# Response of a truncated superspin chain for the quantum Hall plateau transition

## The model and the question

Take a model two-dimensional electron layer in a strong magnetic field, with non-interacting electrons at fixed energy. They move along $L$ parallel one-way columns: odd columns run towards $+y$, even columns towards $-y$. Bond $j$ joins columns $j$ and $j+1$. In a slice $dy$ an electron tunnels from the odd to the even column of the bond with amplitude $i\tau_j$, and back with $i\tau_j^*$. Each link between tunnelling events carries an independent, uniformly distributed phase. In the anisotropic limit the tunnelling per slice is weak, with

$$\langle\tau_j\rangle=\langle\tau_j^2\rangle=0,\qquad\langle|\tau_j|^2\rangle=J_j\,dy,\qquad J_j=J[1+(-1)^j\delta].$$

Odd bonds thus backscatter at the rate $J_1=J(1-\delta)$ per length and even bonds at $J_2=J(1+\delta)$, where $\delta$ is the dimerisation. An absorber removes a fraction $\eta\,dy$ of the intensity, with $\eta=0$ unless stated. We assume $1/J$ = 100 nm, and all numbers below belong to this model.

The phase average will turn the network into a spin chain with $y$ as imaginary time, so its energies are decay rates per length. **How does the chain respond, in sign and size, when we strengthen the even bonds, reverse the dimerisation, couple the edge to the bulk, enlarge the site basis, add absorption, or remove the bosons?**

## From link phases to superspins

A probability is an amplitude times its conjugate, so we need two sets of paths, retarded (R) and advanced (A). We count the path lines crossing a cut at fixed $y$ with one boson $b$ and one fermion $f$ per column and set. Closed loops give a determinant for fermions and its reciprocal for bosons. They cancel and leave the open paths, which are the scattering amplitudes.

Tunnelling reverses a path, so along $y$ it creates or destroys a pair of lines. For a bond with odd column $o$ and even column $e$, in either set,

$$P^+=b_o^\dagger b_e^\dagger+f_o^\dagger f_e^\dagger,\quad P^-=b_ob_e+f_of_e,\quad[P^-,P^+]=N_o+N_e,\tag{1}$$

where $N=b^\dagger b+f^\dagger f$. The fermion ordering gives $\langle0|P^-P^+|0\rangle=1-1=0$, which is the loop cancellation.

A link phase $\varphi$ enters as $e^{i\varphi(N_R-N_A)}$, so its average enforces $N_R=N_A\equiv n$ on each column. Call $n$ the level. Level 0 is the vacuum. Each higher level holds four states, because each set contains either no fermion or one.

A slice acts on a bond as $\exp[i(\tau X+\tau^*Y)]$, with $X=P_R^--P_A^+$ and $Y=P_R^+-P_A^-$. For $N_R=N_A$, Eq. (1) gives $[X,Y]=0$, so the average is $1-J_jYX\,dy$. A strip of length $\ell$ therefore has the averaged transfer operator $e^{-\ell H}$, with

$$H=\sum_{j=1}^{L-1}J[1+(-1)^j\delta]\,h_j+\eta\sum_{j=1}^Ln_j,$$

$$h=YX=n_o+n_e+P_R^+P_R^-+P_A^+P_A^--P_R^+P_A^+-P_R^-P_A^-.\tag{2}$$

To display the spins, define on odd columns $\chi=(b_R,f_R,b_A^\dagger,f_A^\dagger)$ and $\bar\chi=(b_R^\dagger,f_R^\dagger,-b_A,f_A)$. On even columns define $\zeta=(b_R,f_R,-b_A^\dagger,-f_A^\dagger)$ and $\bar\zeta=(b_R^\dagger,f_R^\dagger,b_A,-f_A)$. Then $X=\sum\chi_\mu\zeta_\mu$, $Y=\sum\bar\chi_\mu\bar\zeta_\mu$, and

$$h=\sum_{\mu\nu}(-1)^{|\mu||\nu|}(\bar\chi_\mu\chi_\nu)(\bar\zeta_\mu\zeta_\nu),$$

with $|\mu|=0$ for bosons and 1 for fermions. The bilinears on a column generate the superalgebra gl(2|2) and form its **superspin**. The coupling is invariant when $\chi$ transforms with a matrix and $\zeta$ with its inverse supertranspose, so neighbouring columns carry dual representations.

The sign of the coupling shows in the boson-free states $|0\rangle$ and $f_R^\dagger f_A^\dagger|0\rangle$. Label them spin down and up on odd columns, and up and down on even columns. Projected on them, Eq. (2) exchanges the two spins:

$$h\to2\,\mathbf s_o\cdot\mathbf s_e+\tfrac12.\tag{3}$$

The chain is antiferromagnetic.

Density-matrix renormalisation needs a finite basis per site, so we project $H$ onto levels $n\le M$. This **cutoff** leaves $D=4M+1$ states per column. We solve the chains below with no further truncation.

## Zero energy, two phases and the sigma model

**Zero energy.** The operator

$$Q=\sum_{j\ \rm odd}b_{jR}^\dagger f_{jR}-\sum_{j\ \rm even}f_{jR}^\dagger b_{jR}$$

commutes with each $P^\pm$ and each $n_j$, hence with the truncated $H$. It also obeys $QQ^\dagger+Q^\dagger Q=\sum n_j$. A state with $Q\Psi=0$ and no vacuum component can therefore be written $\Psi=Q\Phi$, which gives $\langle0|H|\Psi\rangle=\langle0|QH|\Phi\rangle=0$. Since $\langle0|H|0\rangle=0$ too, $H$ maps the kernel of $Q$ into its vacuum-free part. So $H$ has a zero eigenvalue, and $\langle0|e^{-\ell H}|0\rangle=1$, for any $J$, $\delta$, $\eta$ and $M$.

Without a cutoff, the matrix elements of $e^{-\ell H}$ are averaged polynomials in scattering amplitudes of modulus at most 1. They stay bounded as $\ell$ grows, so no mode grows and zero is the ground energy.

**Two phases.** Let $L$ be even. At $\delta=-1$ the even bonds vanish and all columns pair into dimers. At $\delta=+1$ the odd bonds vanish, and columns 1 and $L$ drop out of $H$. Each is a free boundary superspin: a column that transmits without backscattering, which is the edge state. In the infinite chain, a shift by one column with $y\to-y$ maps $\delta$ to $-\delta$. On the premise that a single transition separates the phases, it lies at $\delta=0$, and $\delta$ measures the distance from it.

**Continuum limit.** Describe the spins of Eq. (3) by coherent states with directions $\boldsymbol\Omega=\pm\mathbf n+\mathbf l$ on the odd and even column of a cell. Take the unit vector $\mathbf n$ to vary slowly and $\mathbf l\perp\mathbf n$ to be small, and let $x$ count cells. Up to a constant, each bond costs $J_j|\boldsymbol\Omega_j+\boldsymbol\Omega_{j+1}|^2/4$. With the spin-1/2 Berry phases, whose sign fixes the orientation of the plane, the action density to second order is

$$J_1\mathbf l^2+J_2\left(\mathbf l+\tfrac12\partial_x\mathbf n\right)^2+i\,\mathbf l\cdot(\mathbf n\times\partial_y\mathbf n).$$

The Gaussian integral over $\mathbf l$ leaves

$$\frac{J(1-\delta^2)}8(\partial_x\mathbf n)^2+\frac{(\partial_y\mathbf n)^2}{8J}+\frac{i\theta}{4\pi}\,\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n),$$

$$\theta=\frac{2\pi J_2}{J_1+J_2}=\pi(1+\delta).\tag{4}$$

This is the sigma model on the compact sphere of the superspin. Its topological angle is 0 and $2\pi$ in the two dimer limits, and $\pi$ at $\delta=0$.

## One dimer

At $|\delta|=1$ each dimer has coupling $2J$. In either set, let $|\kappa\rangle$ have $N_o+N_e=\kappa$ and be annihilated by $P^-$. Equation (1) generates a ladder,

$$P^-(P^+)^m|\kappa\rangle=m(m+\kappa-1)(P^+)^{m-1}|\kappa\rangle.\tag{5}$$

For $\kappa\ge1$ the coefficients are positive, so a change of normalisation makes $P^+$ the adjoint of $P^-$. On a product of two such ladders $h=X^\dagger X$. This is positive definite below the cutoff, because the highest component of $X\Psi$ cannot cancel. The dimer space is a nested sequence of such products and the vacuum, in which $h$ is block triangular. The truncated dimer thus has one zero eigenvalue, and the rest are positive.

**Transmission.** One boson of each set on the odd column represents a transmitted electron and starts ladders with $\kappa=1$. Apply $(P_R^+P_A^+)^m/(m!)^2$ to this state, with $m=0,\dots,M-1$. In that basis $h$ is the symmetric tridiagonal matrix

$$K_{mm}=m^2+(m+1)^2,\qquad K_{m,m+1}=-(m+1)^2.\tag{6}$$

The mean transmission is $T_d=(e^{-2J\ell K})_{00}$. It decays over the length $\xi_M=1/(2J\lambda_M)$, where $\lambda_M$ is the lowest eigenvalue of $K$. The quadratic form of $K$ is $\sum(m+1)^2(c_m-c_{m+1})^2$ with $c_M=0$. Hardy's inequality bounds this below by $\frac14\sum c_m^2$, with the best possible constant. Hence $\lambda_M>1/4$, and $\lambda_M\to1/4$ as $M\to\infty$.

**Reflection.** A strip with reflection amplitude $r$ turns the vacuum into $\exp(rP_R^++r^*P_A^+)|0\rangle$. Its average has the coefficients $\rho_n=\langle|r|^{2n}\rangle$ on the states $(P_R^+P_A^+)^n|0\rangle/(n!)^2$. Equation (5) with $\kappa=0$ gives

$$\frac{d\rho_n}{dy}=2Jn^2(\rho_{n+1}-2\rho_n+\rho_{n-1})-2\eta n\rho_n,\tag{7}$$

with $\rho_0=1$ and, from the cutoff, $\rho_{M+1}=0$. At $\eta=0$ the ground state is $\rho_n=1-n/(M+1)$. A long truncated dimer transmits nothing, yet reflects just $M/(M+1)$ of the flux. The cutoff therefore acts as an absorber.

## Change 1: strengthen the even bonds

Start at $\delta=0$ and let a gate raise $J_2$ by a fraction $w$ at fixed $J_1$.

*Reasoning.* Stronger even bonds favour the pairing that leaves the boundary columns free, so the chain moves towards the edge-state phase. By Eq. (4), $\theta$ rises by $\pi w/2$ to first order. The zero eigenvalue stays put, since $Q$ still commutes with $H$.

*Calculation.* The new dimerisation is $\delta=w/(2+w)$. For $w$ = 0.1 this is 0.0476, and $\theta$ rises by 0.150 rad, against the estimate of 0.157 rad. Raising both couplings by a common factor instead multiplies $H$ by that factor. It divides each decay length by the factor and leaves $\theta$ unchanged.

## Change 2: reverse the dimerisation

Take $\delta$ from $-1$ to $+1$ at even $L$.

*Reasoning.* The dimers keep their spectrum, but one dimer is replaced by two free superspins. The ground energy stays zero while its degeneracy rises from 1 to $D^2$. One upward column now transmits fully, so the total upward transmission rises by $1-T_d$. Since $\lambda_M>1/4$, the rise lies between $1-e^{-J\ell/2}$ and 1 for any cutoff.

*Calculation.* For $M=2$ the eigenvalues of $K$ are $3\pm\sqrt5$. With $s=2J\ell$,

$$T_d=e^{-3s}\left[\cosh(\sqrt5\,s)+\tfrac2{\sqrt5}\sinh(\sqrt5\,s)\right].$$

For $L$ = 8 and $\ell$ = 400 nm, $T_d$ = 0.00210. The total transmission goes from $LT_d/2$ = 0.00840 to $1+(L/2-1)T_d$ = 1.006. The rise of 0.998 exceeds the lower bound of 0.865. The degeneracy becomes 81.

## Change 3: couple the edge to the bulk

Take three columns and lower $\delta$ from 1, so that the weak bond $J_1$ joins the free column 1 to the dimer (2,3).

*Reasoning.* Flux leaks from the edge into a dimer that absorbs through its cutoff, so the edge energy $\varepsilon$ should rise from zero. To first order it is the matrix element of $J_1h_1$ between the dimer's left and right ground states. The last two terms of Eq. (2) change $n_2-n_3$ and drop out. Each remaining term acts within one set. In the other set, the overlap $\langle0|(P^-)^m(P^+)^m|0\rangle$ vanishes for $m\ge1$ by Eq. (5), so the dimer can be replaced by its vacuum. This leaves

$$\varepsilon\simeq J_1n_1=J(1-\delta)\,n_1$$

at any finite $M$.

*Calculation.* Take $M=1$ and an edge at level 1. In each set define $v_1=b_1^\dagger|0\rangle$, $v_3=b_3^\dagger|0\rangle$, $p=P_1^+v_3$ and $q=P_2^+v_1$, where the index on $P$ names the bond. Then $P_1^-q=v_3$, $P_2^-p=v_1$ and $P_1^-p=P_2^-q=0$. Write products with the retarded factor first. The states $v_1v_1$, $v_3v_3$, $pp$, $pq+qp$ and $qq$ close under $H$, and their images are the columns of

$$\begin{pmatrix}J_1&0&-J_2&0&0\\0&J_2&0&0&-J_1\\0&-J_1&4J&2J_1&0\\0&0&J_2&4J&J_1\\-J_2&0&0&2J_2&4J\end{pmatrix}.$$

With $z=\varepsilon/J$, the characteristic equation is

$$(4-z)\left[(4-z)^2-4(1-\delta^2)\right]\left[(1-z)^2-\delta^2\right]-(1-\delta^2)^2(8-5z)=0.$$

For $0<\delta<1$ the left side is positive at $z=0$ and negative at $z=1-\delta$. The edge root lies between them, below the first-order estimate.

| $\delta$ | Estimate $1-\delta$ | Root $\varepsilon/J$ | $1/\varepsilon$ (nm) |
|---|---|---|---|
| 0.95 | 0.0500 | 0.0494 | 2030 |
| 0.8 | 0.200 | 0.189 | 530 |
| 0.5 | 0.500 | 0.413 | 242 |

The untruncated strip has two upward columns and one downward column. Its reflection matrix has rank at most 1, so one combination of upward waves is transmitted fully at any length. The finite decay lengths in the table are therefore produced by the cutoff.

## Change 4: raise the cutoff

Return to $|\delta|=1$ and increase $M$.

*Reasoning.* A larger basis lowers the minimum of the quadratic form of $K$, so $\lambda_M$ falls and $\xi_M$ grows towards $2/J$ = 200 nm. For the size, treat $m$ as continuous. Equation (6) becomes $-(m^2c')'=\lambda c$, and the substitution $c=m^{-1/2}g(\ln m)$ gives $-g''+g/4=\lambda g$. This is a particle in a box with a wall at $\ln M$. Modelling the small-$m$ end as a second wall gives

$$\lambda_M\approx\tfrac14+\pi^2/\Lambda^2,$$

where the box length $\Lambda$ grows by $\ln2$ when $M$ doubles.

*Calculation.* Diagonalising Eq. (6) gives:

| $M$ | $\lambda_M$ | $\xi_M$ (nm) |
|---|---|---|
| 1 | 1 | 50 |
| 2 | 0.764 | 65.5 |
| 8 | 0.525 | 95.2 |
| 16 | 0.464 | 108 |
| 32 | 0.422 | 118 |

The value at $M=16$ fixes $\Lambda$ = 6.79. Adding $\ln2$ predicts $\lambda_{32}$ = 0.426, against the computed 0.422. With 129 states per column, the decay length has reached 59 percent of its limit. The ground energy is zero in each row, so its value does not test convergence in $M$.

## Change 5: add absorption

Keep $|\delta|=1$ and switch on $\eta$, with an assumed absorption length $1/\eta$ = 5000 nm. Define $\gamma=\eta/J$, here 0.0200.

*Reasoning.* The zero eigenvalue survives, but a free superspin splits into levels $\eta n$, so the edge transmission falls to $e^{-\eta\ell}$. The dimer reflection must fall too. In the ground state Eq. (7) reads

$$2\rho_n-\rho_{n+1}-\rho_{n-1}=-\gamma\rho_n/n.$$

A unit source at level $n$ shifts $\rho_1$ by $1-n/(M+1)$. To first order in $\gamma$, therefore,

$$\Delta\rho_1=-\gamma\sum_{n=1}^M\frac1n\left(1-\frac n{M+1}\right)^2,$$

which is $-\gamma/2$ for $M=2$.

*Calculation.* Over 400 nm the edge transmission drops from 1 to 0.923. For $M=2$ the two equations for the dimer give

$$\rho_1=\frac{2+\gamma/2}{(2+\gamma)(2+\gamma/2)-1}.$$

The reflection falls from 2/3 to 0.657, a drop of 0.00985 against the estimate of 0.0100. Without a cutoff, an integration by parts shows that the bounded solution is

$$\rho_n=\int_0^\infty e^{-u}\left(\frac u{u+\gamma}\right)^ndu.$$

The reflection then falls from 1 to 0.932. At this $\gamma$ the $M=2$ chain overstates the total loss and understates the response to the absorber.

How strong must the absorption be before the cutoff stops mattering? The plot shows the reflection $\rho_1$ of a long dimer at $|\delta|=1$ against $\gamma$, from Eq. (7) with $M=1$, 2 and 4 and without a cutoff. At the marked $\gamma$ = 0.0200 the truncated curves still lie close to their plateaus $M/(M+1)$, and they join the untruncated curve only at much stronger absorption, sooner for larger $M$.

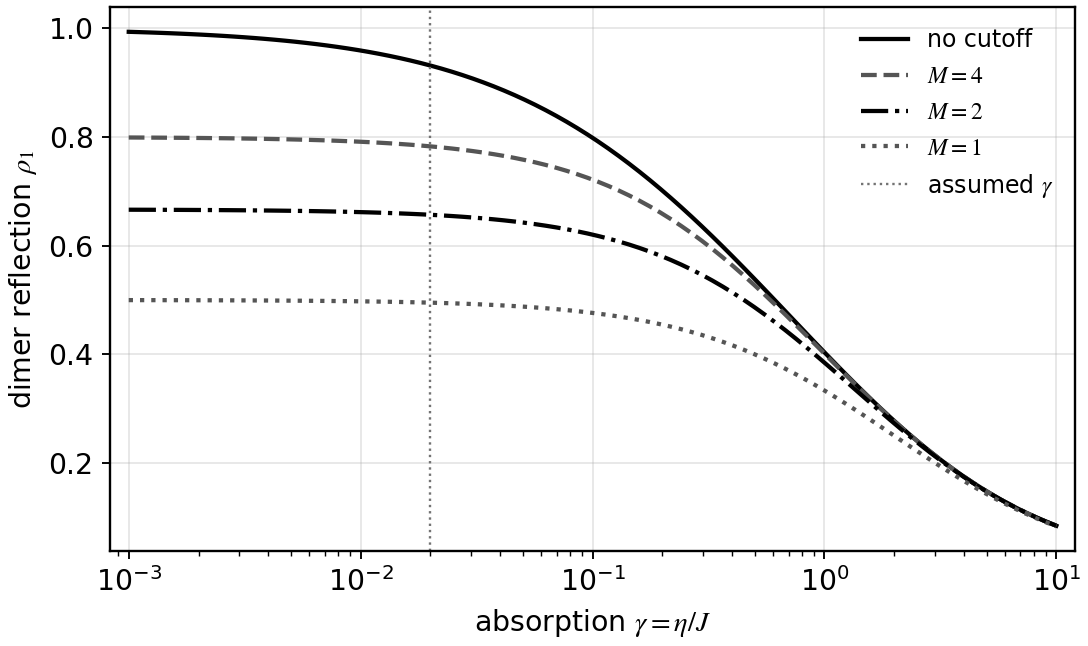

## Change 6: remove the bosons

Keep the two boson-free states on each column and discard the rest, with $L=4$ and $\eta=0$.

*Reasoning.* This projection does not commute with $Q$, so the argument for zero energy no longer applies. By Eq. (3), $H$ becomes a Hermitian Heisenberg antiferromagnet. The vacuum has zero mean energy but is not an eigenstate, so the ground energy must be negative. Trial singlets on bonds 1 and 3 give the upper bound $-2J_1+J_2/2$, which is $-3J/2$ at $\delta=0$.

*Calculation.* For positive couplings the Lieb–Mattis theorem places the ground state among the two total singlets. In that space

$$h_1=h_3=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\qquad h_2=\frac12\begin{pmatrix}1&\sqrt3\\\sqrt3&-1\end{pmatrix},$$

so the ground energy is

$$E_0=-\sqrt{4J_1^2-2J_1J_2+J_2^2}=-J\sqrt{3-6\delta+7\delta^2}.$$

At $\delta=0$ this gives $E_0/J$ = −1.73, below the trial bound. The vacuum amplitude, which equals 1 when whole levels are kept, now grows at large $\ell$ by a factor $e$ every 57.7 nm.